Where the single product fails: a wrong power count and its repair

The attempt in section 2 is wrong. It puts the admixture of excited electronic states at order κ⁴ and the resulting energy shift at κ⁸, where κ is the Born-Oppenheimer parameter defined below. The correct orders are κ³ and κ⁶.

1. Premises

Take one electron of mass m and two nuclei of reduced mass M on a fixed axis, with the bond length R as the single nuclear coordinate:

H = P²/2M + Hₑ(R),  P = −iħ ∂/∂R.

The clamped-nucleus states obey Hₑφₙ = Eₙ(R)φₙ and are real and orthonormal. The lowest surface E₀ is nondegenerate, is separated from the others by a gap, and has a minimum at Rₑ with curvature K > 0. Define

κ = (m/M)^(1/4),  ω = √(K/M),  Δₙ = Eₙ(Rₑ) − E₀(Rₑ).

Orders are counted for κ → 0 at fixed Hₑ and fixed vibrational quantum number v. Electronic lengths are of the order of the Bohr radius a₀, the gaps are of order Eₕ = ħ²/(ma₀²), and K is of order Eₕ/a₀².

Insert Ψ = Σₙ χₙ(R)φₙ into HΨ = EΨ and project on φₙ. With a prime for ∂/∂R,

[P²/2M + Eₙ − E]χₙ + Σₖ Wₙₖχₖ = 0,  (1)

Wₙₖχ = −(ħ²/M)dₙₖχ′ − (ħ²/2M)gₙₖχ,  (2)

where dₙₖ = ⟨φₙ|φₖ′⟩ and gₙₖ = ⟨φₙ|φₖ″⟩.

Normalisation gives d₀₀ = 0 and W₀₀ = (ħ²/2M)⟨φ₀′|φ₀′⟩. This diagonal term, of order κ⁴, adds to the potential and preserves the single product χ₀φ₀. Call the energy of that product E_ad, with W₀₀ included, and measure its failure by ΔE = E − E_ad. Write ‖χ‖² = ∫|χ|² dR, take ‖χ₀‖ = 1, and define

S = Σₙ |dₙ₀|²/Δₙ.

This sum runs over the excited states, including any continuum, is evaluated at Rₑ, and is taken to be finite and nonzero.

2. The wrong attempt

Line 1. Excited state n is fed by Wₙ₀χ₀, whose prefactor is ħ²/M = κ⁴Eₕa₀².

Line 2. Each R derivative supplies 1/a₀, so dₙ₀ ~ 1/a₀, gₙ₀ ~ 1/a₀² and ‖χ₀′‖ = 1/a₀.

Line 3. The coupling is therefore of order κ⁴Eₕ, and division by a gap gives an admixture of order κ⁴.

Line 4. The second-order energy is minus the squared coupling over the gap. Estimated from the first term of (2), it is

ΔE_wrong = −ħ⁴S/(M²a₀²) ~ κ⁸Eₕ.  (wrong)

Stop and predict: what does this answer say about the spacing of the vibrational levels, and about doubling M?

3. The symptom

It says that all levels move equally, leaving their spacing unchanged, and that doubling M divides the shift by 4. Both claims can be checked on a solvable model of H₂⁺.

When the bond stretches by x = R − Rₑ, each proton moves by x/2 relative to the midpoint. Assume that the electron, with axial coordinate z and momentum p, is bound harmonically with frequency Ω to a centre that follows one proton:

Hₑ = p²/2m + ½mΩ²(z − x/2)² + ½Kx².

The φₙ are oscillator functions of z − x/2, so

φ₀′ = −½ ∂φ₀/∂z = √(mΩ/8ħ) φ₁.

Hence d₁₀² = mΩ/8ħ, Δ₁ = ħΩ and S = m/(8ħ²). With η = m/4M = κ⁴/4, the diagonal term is ηħΩ/4, and

E_ad = ħΩ/2 + ηħΩ/4 + ħω(v + ½).  (3)

The full Hamiltonian is quadratic, and its normal frequencies w solve

(ω² + ηΩ² − w²)(Ω² − w²) = ηΩ⁴.

The two positive roots ω₊ > ω₋ have product ωΩ, and their squares sum to ω² + (1 + η)Ω². With the fast mode unexcited, the closed-form solution is therefore

ω₊ ± ω₋ = √[(Ω ± ω)² + ηΩ²],  E = ħω₊/2 + ħω₋(v + ½).  (4)

Stop and predict: with ω of order κ² and η of order κ⁴, which power of κ first survives in (4) minus (3)?

Expansion through order κ⁶ gives ω₊ = Ω(1 + η/2) and ω₋ = ω(1 − η/2). The change in ω₊ cancels the diagonal term in (3), leaving

ΔE = −(η/2)ħω(v + ½) + O(κ⁸).  (5)

This shift is of order κ⁶, scales as M^(−3/2), and grows in magnitude with v. Both predictions of the attempt fail.

Stop and predict: which of the four lines is responsible? Try using them to find the mean vibrational kinetic energy.

4. The faulty line

Line 2 gives ⟨P²⟩/2M = ħ²/(2Ma₀²) = κ⁴Eₕ/2. A harmonic oscillator, however, has mean kinetic energy ½ħω(v + ½), which is of order κ²Eₕ. The faulty statement is ‖χ₀′‖ = 1/a₀.

The estimates of dₙ₀ and gₙ₀ stand, because the electronic functions do not depend on M. The nuclear function does depend on M. To leading order it is the oscillator function of level v, with length scale

ℓ = √(ħ/Mω) = κ(ħ²/mK)^(1/4) ~ κa₀.

Its mean kinetic energy gives

⟨P²⟩ = ħ²‖χ₀′‖² = Mħω(v + ½),  ‖χ₀′‖ = √(v + ½)/ℓ.  (6)

A derivative acting on χ₀ thus supplies 1/(κa₀).

5. The mended derivation

Stop and predict: do the two terms of (2) still have the same order?

They do not. The first is of order κ⁴/κ = κ³ in units of Eₕ, while the second, which does not differentiate χ₀, stays at κ⁴. The first term leads.

Now take (1) for an excited state n. The source Wₙ₀χ₀ is confined to a region of width of order ℓ around Rₑ. Across it, Eₙ and dₙ₀ change at order κ in their natural units. The nuclear kinetic energy and E − E₀(Rₑ) are of order κ², and the couplings among excited states are of order κ³. To leading order the operator acting on χₙ is therefore the constant Δₙ, and

χₙ = −Wₙ₀χ₀/Δₙ = (ħ²/M)(dₙ₀/Δₙ)χ₀′.  (7)

Other electronic states enter the wavefunction at order κ³.

Stop and predict: what sign and what dependence on v follow when (7) is fed back into the equation for χ₀?

Project that equation on χ₀ and use the Hermiticity of H. To leading order,

ΔE = Σₙ ⟨Wₙ₀χ₀|χₙ⟩ = −Σₙ ‖Wₙ₀χ₀‖²/Δₙ,

with both sums over excited states. Inserting (6) gives

ΔE = −(ħ²/M²)S⟨P²⟩ = −(ħ³ωS/M)(v + ½).  (8)

Every Δₙ is positive, so the shift is negative, and it is proportional to v + ½. Since S is of order m/ħ², its magnitude is of order (m/M)ħω, or κ⁶Eₕ. With the model's S = m/(8ħ²), equation (8) reproduces (5).

Equation (8) is also the first-order change of ħω(v + ½) when M is replaced by M + 2ħ²S. In the model the added mass is m/4, the inertia of an electron moving at half the rate of change of R.

6. The size of the error for H₂⁺

Stop and predict: does the ratio of the mended shift to the wrong one depend on S?

S cancels:

ΔE/ΔE_wrong = (v + ½)(a₀/ℓ)².  (9)

This ratio is of order κ⁻², so the error worsens as the nuclei get heavier.

Set m = mₑ and M = mₚ/2, which gives κ = 0.182. Take the assumed model parameters ħω = 0.3 eV and ħΩ = 10 eV, for which ℓ = 0.314 a₀. The model's shifts follow, with the closed form meaning (4) minus (3).

v = 0: wrong −0.00404 meV, mended −0.0204 meV, closed form −0.0199 meV.

v = 1: wrong −0.00404 meV, mended −0.0613 meV, closed form −0.0607 meV.

v = 2: wrong −0.00404 meV, mended −0.102 meV, closed form −0.102 meV.

By (9), the attempt is too small in magnitude by factors of 5.06, 15.2 and 25.3 for these three levels. The mended value differs from the closed form by 2.8 percent at v = 0. For that level, (7) gives an admixture ‖χ₁‖ = 0.00143, against 6.35 × 10⁻⁴ with the derivative of Line 2.

Doubling M at fixed K and Ω divides the closed-form shift of v = 0 by 2.81, compared with 2^(3/2) = 2.83 from (8) and 4 from the attempt. Finally, (8) lowers each vibrational spacing of the model by 0.0408 meV, a change that the attempt misses entirely.

Replacing 1/a₀ in Line 2 by the derivative (6) turns κ⁸ into κ⁶, and the logarithmic plot shows this as a change of slope in the model's |ΔE| for v = 0, with M varied at fixed K and ħΩ = 10 eV. The closed form approaches the mended line as κ decreases. The attempt, too small by a factor of 5.06 at the marked value for H₂⁺, falls ever further below both as the nuclei get heavier.

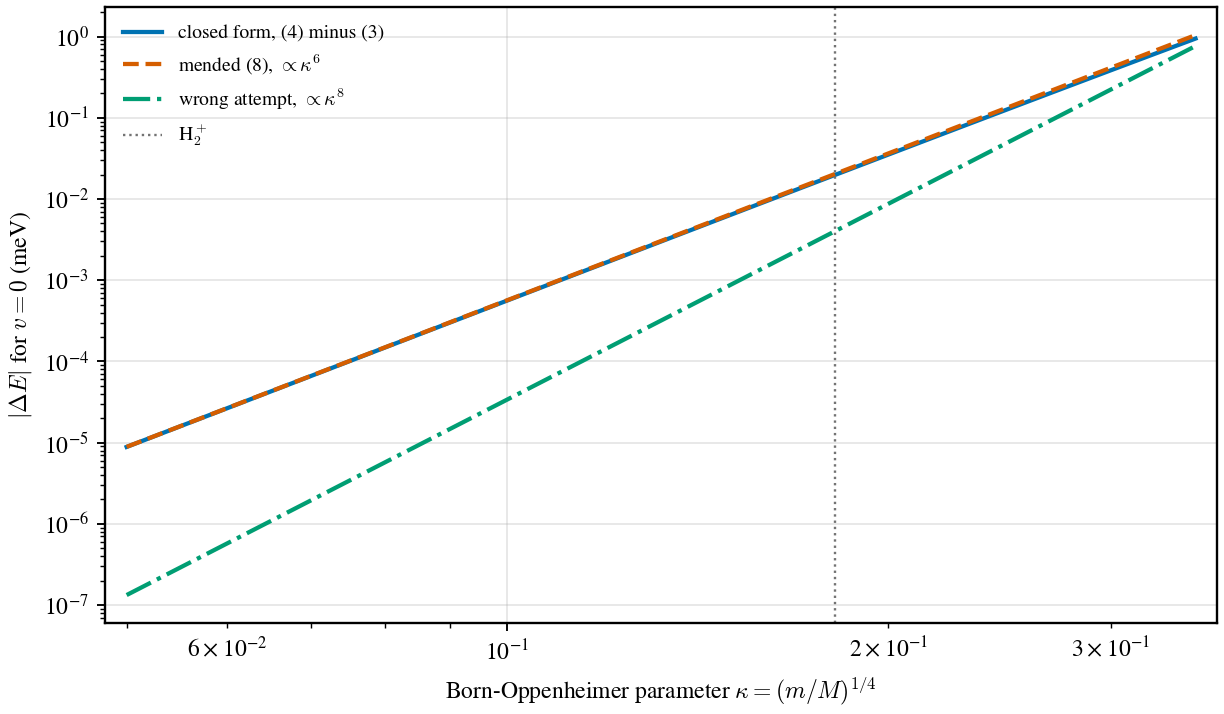

